\section*{The question}

\textbf{Student.} I have a copper-coated low-$k$ film under a pulsed pump and a pulsed probe. The lock-in formula I was given contains the thermal response at frequencies far above the modulation frequency. Why should a lock-in tuned to $\omega_0$ care about those?

\textbf{Lecturer.} Because the probe is pulsed too, and sampling folds those frequencies back onto $\omega_0$. First the conventions. Pump pulses arrive at $t=nT$, with $T=2\pi/\omega_s$, and deposit the fluence $F[1+\mu\cos(\omega_0 nT)]$, where $0<\mu\le 1$. Probe pulses arrive at $t_k=kT+\tau$, with $0<\tau<T$. Both kinds of pulse are taken as instantaneous, the heat flow as linear, and heating by the probe is left out.

Let $h(t)$ be the temperature rise of the metal at time $t>0$ after unit absorbed fluence, with $h=0$ for $t<0$. Its frequency response is
\begin{equation}
H(\omega)=\int_0^\infty h(t)\,e^{-i\omega t}\,dt .
\label{eq:H}
\end{equation}
Each probe pulse gives a detector signal $B\theta(t_k)$, with $\theta$ the temperature rise. The lock-in forms
\begin{equation}
Z(\tau)=\lim_{K\to\infty}\frac{1}{KT}\sum_{k=0}^{K-1}B\,\theta(t_k)\,e^{-i\omega_0 t_k},
\label{eq:Z}
\end{equation}
whose real part is the in-phase signal and whose imaginary part is the out-of-phase signal. The claim is
\begin{equation}
Z(\tau)=\frac{\mu FB}{2T}\,S(\tau),\qquad
S(\tau)=\frac1T\sum_{m=-\infty}^{\infty}H(\omega_0+m\omega_s)\,e^{im\omega_s\tau},
\label{eq:result}
\end{equation}
with the sum taken as the limit of $\sum_{m=-N}^{N}$.

\textbf{Student.} Your modulation is a cosine on top of a constant. That is three complex tones, and I see one in the formula.

\textbf{Lecturer.} Split the pump by linearity into parts weighted by $1$, $\tfrac{\mu}{2}e^{i\omega_0 nT}$ and $\tfrac{\mu}{2}e^{-i\omega_0 nT}$. Suppose a heat sink below the film lets all three responses settle. Shifting time by $T$ then multiplies them by $1$, $e^{i\omega_0T}$ and $e^{-i\omega_0T}$. After multiplication by $e^{-i\omega_0t_k}$, the three samples vary with $k$ as $e^{-i\omega_0kT}$, $1$ and $e^{-2i\omega_0kT}$. A geometric sum $\sum_{k<K}e^{-i\phi k}$ is bounded by $2/|1-e^{-i\phi}|$, so the first and third averages vanish as $K\to\infty$, provided $2\omega_0$ is not an integer multiple of $\omega_s$.

With a repetition rate of 1 GHz and a modulation frequency of 10 MHz, $2\omega_0<\omega_s$ and the condition is met. Write the surviving response as
\begin{equation}
\theta_+(t)=\frac{\mu F}{2}\,e^{i\omega_0t}\,w(t),\qquad w(t+T)=w(t).
\label{eq:w}
\end{equation}
Every term of the average is now the same number, and
\begin{equation}
Z(\tau)=\frac{\mu FB}{2T}\,w(\tau).
\label{eq:Zw}
\end{equation}
What remains is to show $w(\tau)=S(\tau)$. I will do it twice.

\section*{First derivation: tone by tone}

\textbf{Lecturer.} The part of the pump that drives $\theta_+$ is
\begin{equation}
p_+(t)=\frac{\mu F}{2}\,e^{i\omega_0t}\sum_{n=-\infty}^{\infty}\delta(t-nT).
\end{equation}
The comb has period $T$. Its Fourier coefficients are
\begin{equation}
\frac1T\int_{-T/2}^{T/2}\delta(t)\,e^{-im\omega_st}\,dt=\frac1T
\end{equation}
for every integer $m$. The drive therefore consists of tones at $\omega_0+m\omega_s$, each with amplitude $\mu F/(2T)$.

\textbf{Student.} A sum of equal tones does not converge at any time. How can you put it through the sample?

\textbf{Lecturer.} I put the coefficients through, not the sum. A linear, time-invariant stack turns $e^{i\omega t}$ into
\begin{equation}
\int_0^\infty h(t')\,e^{i\omega(t-t')}\,dt'=H(\omega)\,e^{i\omega t}.
\end{equation}
The Fourier coefficient of $w$ with index $m$ is therefore
\begin{equation}
w_m=\frac1T\,H(\omega_0+m\omega_s).
\label{eq:coef}
\end{equation}
Now I need the value of $w$ at one instant. The Dirichlet--Jordan theorem says that the symmetric Fourier sums of a periodic function of bounded variation converge to the function wherever it is continuous. Take $w$ to be of bounded variation. It jumps when a pump pulse arrives and is continuous between pulses, where $\tau$ lies. Hence
\begin{equation}
w(\tau)=\sum_{m=-\infty}^{\infty}w_m\,e^{im\omega_s\tau}
=\frac1T\sum_{m=-\infty}^{\infty}H(\omega_0+m\omega_s)\,e^{im\omega_s\tau}=S(\tau).
\end{equation}
Together with \eqref{eq:Zw} this is \eqref{eq:result}.

\textbf{Student.} Half of those frequencies are negative. What does heating at a negative frequency mean?

\textbf{Lecturer.} Since $h$ is real, $H(-\omega)=H(\omega)^*$. For $m=-1$ the response is $H(\omega_0-\omega_s)=H(\omega_s-\omega_0)^*$, which belongs to the lower sideband of the first pulse harmonic. Negative $m$ brings in the lower sidebands and positive $m$ the upper ones.

\textbf{Student.} Then I object to the exponent. A tone at $\omega_0+m\omega_s$ read at delay $\tau$ should carry $e^{i(\omega_0+m\omega_s)\tau}$.

\textbf{Lecturer.} The temperature does carry it. The factor $e^{-i\omega_0t_k}$ in \eqref{eq:Z} uses the actual arrival time of the probe, and that removes $e^{i\omega_0\tau}$. If your phase clock assigns $\omega_0kT$ to probe pulse $k$ instead, your output is $e^{i\omega_0\tau}Z(\tau)$, and your exponent is right for that clock. The two conventions must not be mixed.

\section*{Second derivation: pulse by pulse}

\textbf{Student.} I distrust the comb. Can you get there by adding up the heat left over from earlier pulses?

\textbf{Lecturer.} Yes, and without a Fourier series. At time $\tau$ the pump pulse fired $q$ periods before $t=0$ has age $qT+\tau$ and carries the weight $e^{-i\omega_0qT}$. Adding the responses and dividing out $e^{i\omega_0\tau}$ as in \eqref{eq:w} gives
\begin{equation}
w(\tau)=\sum_{q=0}^{\infty}h(qT+\tau)\,e^{-i\omega_0(qT+\tau)}.
\label{eq:time}
\end{equation}
Now use the form of a thermal response as a superposition of decays,
\begin{equation}
h(t)=\int_0^\infty\rho(\gamma)\,e^{-\gamma t}\,d\gamma,\qquad \rho\ge0,\qquad
\int_0^\infty\rho\,d\gamma=h(0^+)<\infty .
\label{eq:modes}
\end{equation}
Discrete modes enter as spikes of $\rho$ at rates $\gamma>0$. Inserting \eqref{eq:modes} in \eqref{eq:H} gives
\begin{equation}
H(\omega)=\int_0^\infty\frac{\rho(\gamma)}{\gamma+i\omega}\,d\gamma .
\label{eq:Hmodes}
\end{equation}
For one decay put $a=\gamma+i\omega_0$. The sum over pulses is geometric:
\begin{equation}
\sum_{q=0}^{\infty}e^{-a(qT+\tau)}=\frac{e^{-a\tau}}{1-e^{-aT}} .
\label{eq:geo}
\end{equation}

\textbf{Student.} You want to integrate that over $\gamma$, including rates close to zero. Are you allowed to swap the sum and the integral?

\textbf{Lecturer.} The partial sum up to $q=Q-1$ is the right side of \eqref{eq:geo} times $1-e^{-aQT}$. That factor is at most 2 in magnitude and tends to 1 for every $\gamma>0$. The denominator stays away from zero for all $\gamma\ge0$, because $\omega_0$ is not a multiple of $\omega_s$. The total weight is finite, so dominated convergence permits the swap.

\textbf{Student.} Fine, but \eqref{eq:geo} contains no $\omega_s$ harmonics.

\textbf{Lecturer.} They are its poles. Consider
\begin{equation}
G(z)=\frac{e^{z\tau}}{(z+a)\,(e^{zT}-1)} .
\end{equation}
At $z=im\omega_s$ the second factor of the denominator behaves as $T(z-im\omega_s)$, so the residue is $e^{im\omega_s\tau}/[T(a+im\omega_s)]$. At $z=-a$ the residue is $e^{-a\tau}/(e^{-aT}-1)$. Integrate around a rectangle with horizontal edges at $\mathrm{Im}\,z=\pm(N+\tfrac12)\omega_s$, with $N\ge1$, and move the vertical edges to infinity. On the right $|G|$ falls as $e^{-(T-\tau)\mathrm{Re}\,z}/|z|$, and on the left as $e^{-\tau|\mathrm{Re}\,z|}/|z|$. Both vertical edges drop out because $0<\tau<T$.

On a horizontal edge with $z=x\pm i(N+\tfrac12)\omega_s$ one has $e^{zT}=-e^{xT}$. Also $|z+a|\ge(N+\tfrac12)\omega_s-\omega_0$. Each horizontal edge therefore contributes at most
\begin{equation}
\frac{1}{(N+\frac12)\omega_s-\omega_0}\int_{-\infty}^{\infty}\frac{e^{x\tau}}{1+e^{xT}}\,dx
=\frac{\pi}{T\sin(\pi\tau/T)}\,\frac{1}{(N+\frac12)\omega_s-\omega_0} .
\end{equation}
The residue theorem, with two edges and the factor $1/(2\pi)$, gives
\begin{equation}
\left|\frac1T\sum_{m=-N}^{N}\frac{e^{im\omega_s\tau}}{a+im\omega_s}-\frac{e^{-a\tau}}{1-e^{-aT}}\right|
\le\frac{1}{T\sin(\pi\tau/T)\,[(N+\frac12)\omega_s-\omega_0]} .
\label{eq:bound}
\end{equation}
The bound does not contain $\gamma$. Multiply by $\rho(\gamma)$ and integrate. By \eqref{eq:Hmodes} the first term becomes the symmetric partial sum $S_N(\tau)$ of $S(\tau)$. By \eqref{eq:time} and \eqref{eq:geo} the second becomes $w(\tau)$. Thus
\begin{equation}
|S_N(\tau)-w(\tau)|\le\frac{h(0^+)}{T\sin(\pi\tau/T)\,[(N+\frac12)\omega_s-\omega_0]}\;\longrightarrow\;0 ,
\label{eq:trunc}
\end{equation}
and $w(\tau)=S(\tau)$ again.

\textbf{Student.} The bound blows up at zero delay. Does the formula fail there?

\textbf{Lecturer.} The signal jumps there. Just after a pump pulse the kernel \eqref{eq:geo} tends to $1/(1-e^{-aT})$, and just before the next one to $e^{-aT}/(1-e^{-aT})$. The difference is 1 for every $\gamma$, so
\begin{equation}
w(0^+)-w(T^-)=h(0^+).
\end{equation}
This jump is real. The in-phase signal steps at zero delay, while the out-of-phase signal is continuous across it.

\section*{Numbers for a coated film}

\textbf{Student.} Would I notice if I kept the term $m=0$ and dropped the rest?

\textbf{Lecturer.} Take a model of your stack with one-dimensional heat flow. The metal layer has an assumed thickness of 80 nm, an assumed heat capacity of 3.5 J/(cm$^3$\,K) and a uniform temperature. The low-$k$ film has an assumed thickness $d$ of 500 nm, an assumed conductivity $\kappa$ of 0.3 W/(m\,K) and an assumed heat capacity $c$ of 1.5 J/(cm$^3$\,K). It sits on an ideal heat sink, and the contact between metal and film has no thermal resistance. The results belong to this model.

In the film the temperature obeys $\kappa\,\partial_z^2\theta=i\omega c\,\theta$. With $\lambda=\sqrt{i\omega c/\kappa}$ and $\mathrm{Re}\,\lambda>0$, the flux entering it is $\kappa\lambda\coth(\lambda d)$ times the surface temperature. Moreover
\begin{equation}
|\coth(\lambda d)-1|\le\frac{2}{e^{2d\,\mathrm{Re}\,\lambda}-1},\qquad
\mathrm{Re}\,\lambda=\sqrt{\frac{|\omega|c}{2\kappa}} .
\end{equation}
Since $2\omega_0<\omega_s$, the smallest $|\omega|$ in the sum is $\omega_0$, and there the bound is 7.2 parts per million. I replace $\coth(\lambda d)$ by 1. With $C$ the heat capacity of the metal per area and $\varepsilon=\sqrt{\kappa c}$, the energy balance gives
\begin{equation}
H(\omega)=\frac{1}{i\omega C+\varepsilon\sqrt{i\omega}} .
\label{eq:model}
\end{equation}

\textbf{Student.} Can the second route handle this $H$?

\textbf{Lecturer.} Put $t_0=C^2/\varepsilon^2$, $\gamma=u^2/t_0$ and $\rho\,d\gamma=2\,du/[\pi C(1+u^2)]$. With $b=\sqrt{i\omega t_0}$ and $\mathrm{Re}\,b>0$, partial fractions give
\begin{equation}
\int_0^\infty\frac{du}{(1+u^2)(u^2+b^2)}=\frac{\pi}{2b(1+b)} ,
\end{equation}
so \eqref{eq:Hmodes} returns $t_0/[C(b^2+b)]$, which is \eqref{eq:model}. The total weight is $h(0^+)=1/C$, and
\begin{equation}
C\,S(\tau)=\frac2\pi\int_0^\infty\frac{du}{1+u^2}\,\frac{e^{-a\tau}}{1-e^{-aT}},\qquad a=\frac{u^2}{t_0}+i\omega_0 .
\label{eq:int}
\end{equation}
At a delay of 200 ps, $C\,S$ has the real part 2.53 and the imaginary part −12.7. The ratio of in-phase to out-of-phase signal is −0.199, and $\mu$, $F$ and $B$ cancel from it.

The terms with $m\neq0$ supply 11.6\% of the in-phase signal. Their relative share of the out-of-phase signal is smaller in magnitude. Dropping them therefore shifts the ratio mainly through its numerator.

\textbf{Student.} And if I use the wrong phase clock?

\textbf{Lecturer.} Then you read $\mathrm{Re}(S\,e^{i\omega_0\tau})=\mathrm{Re}S\cos\omega_0\tau-\mathrm{Im}S\sin\omega_0\tau$ as the in-phase signal. The phase $\omega_0\tau$ is 0.720 degrees, and the in-phase value changes by 6.30\%.

The correctly clocked in-phase signal falls through the level of its $m=0$ term near the middle of the pulse period, so the error of keeping only that term changes sign with delay. The plot shows this signal against $\tau$ for the model film, at a repetition rate of 1 GHz and a modulation frequency of 10 MHz, together with the reading of the wrong phase clock. The two clocks agree at short delay, and the wrong one reads increasingly high as the delay grows.

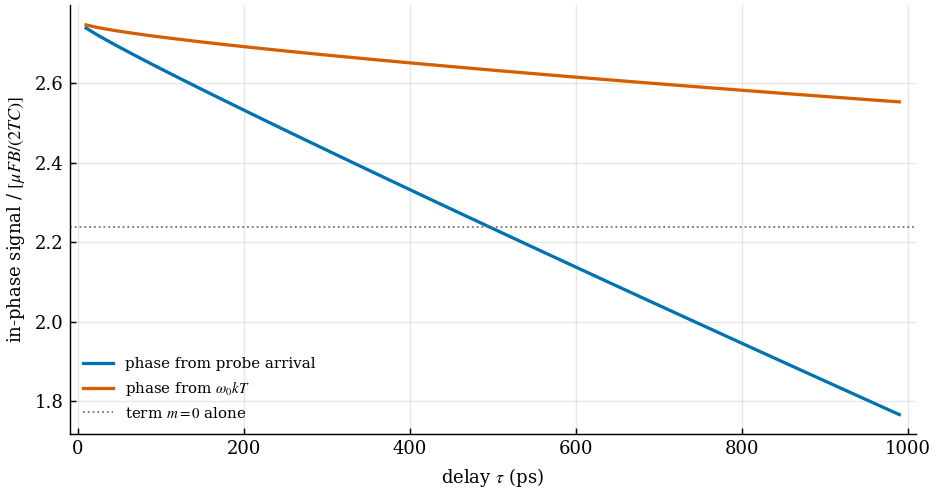

\textbf{Student.} How far must I carry the sum?

\textbf{Lecturer.} Equation \eqref{eq:trunc} answers that. With $N$ equal to 48, the error of $C\,S$ is at most 5.58 thousandths.

\section*{What each route assumes}

\textbf{Student.} If both routes give the same formula, what did the second one buy?

\textbf{Lecturer.} Different premises and an error bound. Both routes share these:
\begin{itemize}
\item the stack is linear and time-invariant, and its response has settled;
\item pump and probe pulses are instantaneous, and $0<\tau<T$;
\item the modulation is one sinusoid, and $2\omega_0$ is not an integer multiple of $\omega_s$;
\item the lock-in phase refers to the arrival time of the probe.
\end{itemize}

The first route adds that $H$ is finite at every frequency $\omega_0+m\omega_s$, and that $w$ has bounded variation over a period and is continuous at $\tau$. It does not require the response to be a sum of decays, so a linear response that rings is admitted if it meets these conditions.

The second route adds that $h$ is a superposition of decays with nonnegative weights and finite total weight. It needs no theorem on Fourier series. In return it gives the closed kernel \eqref{eq:geo}, the integral \eqref{eq:int} for the model, and the truncation bound \eqref{eq:trunc}.

\textbf{Student.} So the high frequencies in the sum and the leftover heat of earlier pulses are not two separate effects to be added.

\textbf{Lecturer.} They are two expansions of the same $w(\tau)$. Adding them would count the signal twice.